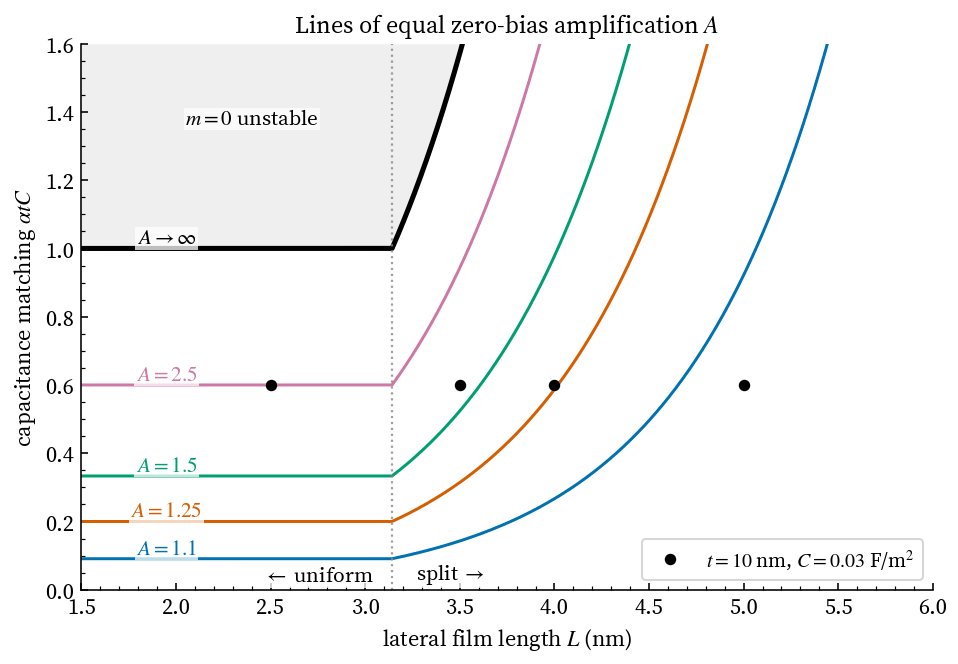

**Exercise**

A model ferroelectric film lies on an inner metal electrode, with a linear capacitor of capacitance $C$ per area below. A small, slow change of the applied voltage moves the inner electrode's voltage $A$ times as much. Right of the dotted line, the film has split into two opposite domains.

At zero bias

$$\frac1A = 1-g(L)\,\alpha tC ,$$

where $t$ is the film thickness, $\alpha$ a material constant, and $g$ depends only on the lateral length $L$.

One group measures $A$ for the film with $L=4.0$ nm marked by a dot. Another grows thicker films with the same $L$ and $C$, and looks for the thickness $t_c$ at which the state of zero mean polarization, $m=0$, becomes unstable.

1. Predict $t_c$ from the first group's result.
2. Test your value of $g$ on another line within the frame.
3. How does $t_c$ compare with that of a film short enough to stay uniform?

**Solution**

**1.** The dot at $L=4.0$ nm lies almost on the orange line, so $A\approx1.25$. Its height is $\alpha tC=0.6$, hence

$$g=\frac{1-1/1.25}{0.6}=\frac{0.2}{0.6}\approx\frac13 .$$

Stability ends where $1/A=0$, at $\alpha t_cC=1/g\approx3$. This is far above the top of the frame. Since $\alpha tC$ is proportional to $t$, and the dot stands for 10 nm,

$$t_c\approx10\ \text{nm}\times\frac{3}{0.6}=50\ \text{nm}.$$

**2.** For $A=1.5$, the same $g$ requires $\alpha tC=(1-1/1.5)/g\approx1.0$. Go straight up from the dot to the green line and read its height.

**3.** On the left, the black line is flat at $\alpha tC=1$, so $t_c=10/0.6\approx17$ nm. The split film can be about three times as thick.

Both results come from the same $g$. Splitting weakens the film's negative energy curvature, which supplies the amplification and also drives the instability. A gain measured on one thin film therefore predicts the thickness at which $m=0$ is lost.